# Sensing count per page in a Gray-coded three-bit cell

## Premises

I take a cell with $M=2^b$ sharp threshold-voltage levels $V_0<V_1<\dots<V_{M-1}$. A one-to-one mapping gives level $s$ a word of $b$ bits $g_1(s),\dots,g_b(s)$. Page $j$ consists of the bits $g_j$ of all cells on one word line. By convention the erased level $s=0$ carries all ones. A mapping is a Gray mapping if the words of neighbouring levels differ in one bit.

I count sensings under four premises.

1. A sensing applies one reference voltage to the whole word line. Each cell returns 1 if its threshold exceeds the reference, and 0 otherwise.
2. A cell's page bit is decoded from that cell's own outcomes, by a rule common to all cells.
3. Every level is occupied somewhere on the word line.
4. Each page is read separately, with no outcomes kept from another read.

I write $n_j$ for the least number of sensings that reads page $j$.

For $b=1$ there is a single page. For $b=2$ a Gray mapping walks along three sides of a square, so the two pages change alternately and there is no choice beyond naming them. I therefore take $b=3$ as the smallest model in which different Gray mappings can be compared.

## The eight-level model

I assume equally spaced levels $V_s=V_0+s\Delta$, with assumed model values $V_0$ = −1.0 V and $\Delta$ = 0.8 V. Gap $k$, for $k=1,\dots,7$, lies between levels $k-1$ and $k$. I place its reference at the midpoint, $R_k=V_0+(k-\tfrac12)\Delta$. A sensing there returns $x_k(s)=1$ for $s\ge k$ and $x_k(s)=0$ for $s<k$.

The 1-2-4 mapping, or reflected Gray code, is

$$g_j(s)=\frac12\left[1+\operatorname{sgn}\cos\frac{2^{j-1}\pi\,(s+\tfrac12)}{2^b}\right],\qquad j=1,\dots,b, \tag{1}$$

taken at $b=3$:

| Level $s$ | $V_s$ (V) | Page 1 | Page 2 | Page 3 |
|---|---|---|---|---|
| 0 | -1.0 | 1 | 1 | 1 |
| 1 | -0.2 | 1 | 1 | 0 |
| 2 | 0.6 | 1 | 0 | 0 |
| 3 | 1.4 | 1 | 0 | 1 |
| 4 | 2.2 | 0 | 0 | 1 |
| 5 | 3.0 | 0 | 0 | 0 |
| 6 | 3.8 | 0 | 1 | 0 |
| 7 | 4.6 | 0 | 1 | 1 |

## From bit changes to sensings

I mark the gaps at which page $j$ changes by $d_{jk}=|g_j(k)-g_j(k-1)|$.

*Each marked gap needs a sensing.* If no reference falls in gap $k$, cells in levels $k-1$ and $k$ return identical outcomes and are decoded alike. Both levels are occupied, so for $d_{jk}=1$ one of them is read wrongly. The gaps are disjoint, so one reference cannot serve two of them. This argument also covers references chosen in response to earlier outcomes.

*The marked gaps suffice.* Starting from the erased level, the bit flips once at each marked gap below level $s$. With $\oplus$ for addition modulo 2,

$$g_j(s)=1\oplus\bigoplus_{k:\,d_{jk}=1}x_k(s). \tag{2}$$

Together the two statements give

$$n_j=\sum_{k=1}^{M-1}d_{jk}. \tag{3}$$

For the table above, Eq. (2) becomes

$$g_1=1\oplus x_4,\qquad g_2=1\oplus x_2\oplus x_6,\qquad g_3=1\oplus x_1\oplus x_3\oplus x_5\oplus x_7 .$$

Hence $(n_1,n_2,n_3)=(1,2,4)$. Each of the seven references appears once, so the total is 7 and the mean is $7/3$.

As a worked read I take a cell in level 5, at 3.0 V. Page 3 is sensed at -0.6, 1.0, 2.6 and 4.2 V. The outcomes are 1, 1, 1, 0. Their parity is odd, so $g_3=0$, as in the table.

## All three-bit Gray mappings

Three integers that sum to 7 cannot all be 2 or less, so the slowest page needs at least 3 sensings. The 1-2-4 mapping needs 4. To see whether 3 can be reached, I list every Gray mapping by the sequence of pages that flip at gaps 1 to 7.

The first two flips belong to different pages, since otherwise the erased word would recur. I call these pages $p$ and $q$, and the remaining one $r$. For this enumeration I write a triple in the order $p,q,r$, with 1 where a bit differs from the erased word. The path begins 000, 100, 110. A third flip of $q$ would return to 100, which leaves two cases.

- **The third flip is $p$.** The path reaches 010 and has used up one face of the cube, so it must flip $r$ and go to 011. It then runs round the opposite face in either direction. The sequences are $pqprpqp$ and $pqprqpq$.
- **The third flip is $r$.** The path reaches 111. The unused triples form the chain 010, 011, 001, 101, which must be entered at an end. The end adjacent to 111 is 101, so the sequence is $pqrqpqr$.

Up to the naming of pages there are thus three Gray mappings:

| Flip sequence | $(n_p,n_q,n_r)$ | Total | Slowest page |
|---|---|---|---|
| $pqprpqp$ | (4, 2, 1) | 7 | 4 |
| $pqprqpq$ | (3, 3, 1) | 7 | 3 |
| $pqrqpqr$ | (2, 3, 2) | 7 | 3 |

The first is the 1-2-4 mapping, with $p,q,r$ equal to pages 3, 2, 1. The other two reach the bound.

For a comparison without the Gray property I take plain binary counting down from 111 to 000. Its pages change 1, 3 and 7 times, for a total of 11. The excess of 4 arises because two bits flip at gaps 2 and 6, and three bits flip at gap 4.

## Read times

I model the time to read page $j$ as

$$t_j=t_0+n_j\,t_s ,$$

with an assumed overhead $t_0$ = 10 µs and an assumed time per sensing $t_s$ = 20 µs. The model then gives:

| Mapping | Page times (µs) | Mean (µs) | Slowest (µs) |
|---|---|---|---|
| 1-2-4 | 30, 50, 90 | 56.7 | 90 |
| 3-3-1 | 70, 70, 30 | 56.7 | 70 |
| 2-3-2 | 50, 70, 50 | 56.7 | 70 |
| Binary 1-3-7 | 30, 70, 150 | 83.3 | 150 |

With the pages weighted equally, all three Gray mappings have the mean time $t_0+\tfrac73t_s$. Replacing 1-2-4 by 2-3-2 shortens the slowest read by one $t_s$, or 22.2 %, and lengthens the fastest read by the same time.

## Comparison with general $b$

The derivation of Eq. (3) used neither $b=3$ nor equal spacing. I sum it over pages and exchange the sums:

$$\sum_{j=1}^b n_j=\sum_{k=1}^{M-1}h_k,\qquad h_k=\sum_{j=1}^b d_{jk}.$$

Here $h_k$ is the number of bits that differ across gap $k$. Distinct levels have distinct words, so $h_k\ge1$, and a Gray mapping is defined by $h_k=1$ at every gap. Under the four premises, Gray mappings therefore minimise the total, and they obey

$$\boxed{\;\sum_{j=1}^b n_j=2^b-1,\qquad \bar n=\frac{2^b-1}{b},\qquad \max_j n_j\ge\left\lceil\frac{2^b-1}{b}\right\rceil\;} \tag{4}$$

The inequality follows because the largest count is an integer no smaller than the mean.

For the reflected code at general $b$, the cosine in Eq. (1) changes sign at the gaps $k=(2m+1)\,2^{b-j}$, with $m=0,\dots,2^{j-1}-1$. Each $k$ from 1 to $2^b-1$ is an odd number times a power of two in one way, so each gap belongs to one page. Page $j$ halves every block of levels left undivided by the earlier pages, so the words are distinct. Equation (1) is thus a Gray mapping with $n_j=2^{j-1}$, and this geometric series sums to the total in Eq. (4).

| $b$ | Gray total | Mean $\bar n$ | Bound on slowest page | Slowest page, reflected code |
|---|---|---|---|---|
| 2 | 3 | 1.50 | 2 | 2 |
| 3 | 7 | 2.33 | 3 | 4 |
| 4 | 15 | 3.75 | 4 | 8 |
| 5 | 31 | 6.20 | 7 | 16 |

The slowest page of the reflected code exceeds the mean by the factor $b\,2^{b-1}/(2^b-1)$, which is greater than $b/2$. The eight-level model is the smallest in which a Gray mapping misses the bound in Eq. (4): the 1-2-4 mapping needs one sensing more on its slowest page, while 3-3-1 and 2-3-2 meet the bound with the same total of seven.

The slowest page of the reflected code lies on the bound at $b=1$ and $b=2$, leaves it at $b=3$, and by $b=5$ needs 16 sensings against a bound of 7. I plot its count $2^{b-1}$ and the mean $\bar n$ common to all Gray mappings on a logarithmic axis, with points for the bound in Eq. (4), which is the mean rounded up. Only integer $b$ describes a cell, so the curves between these values serve to guide the eye.

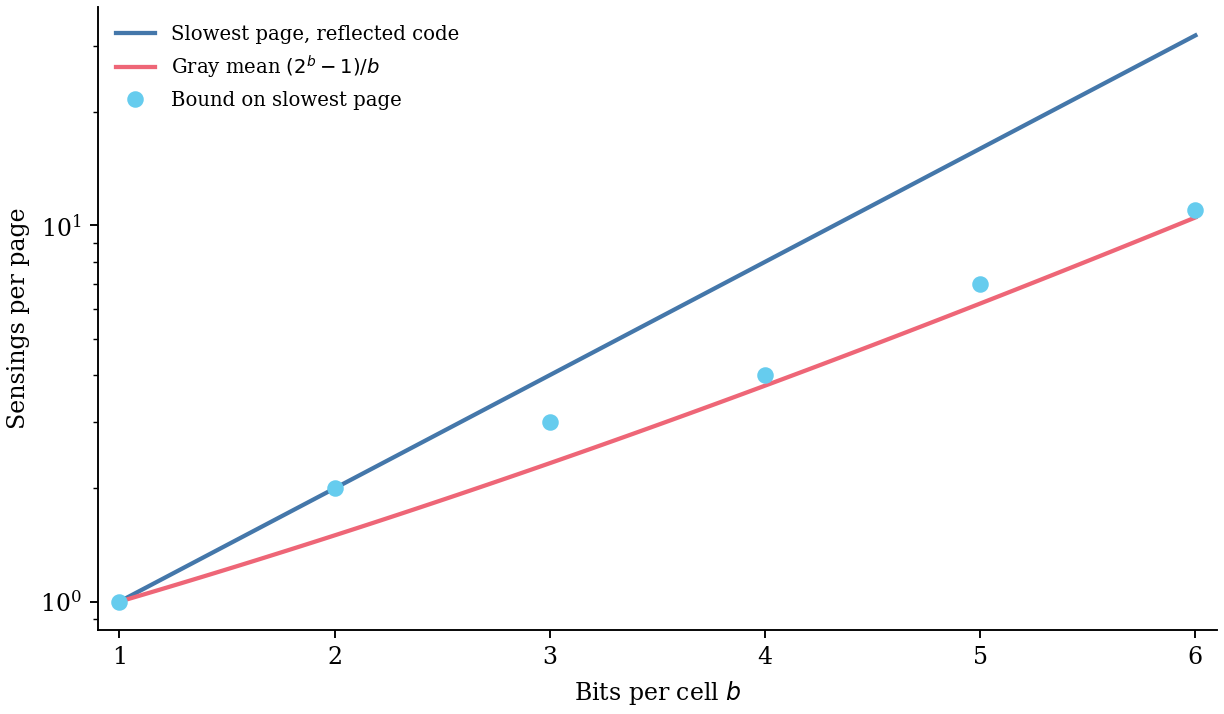

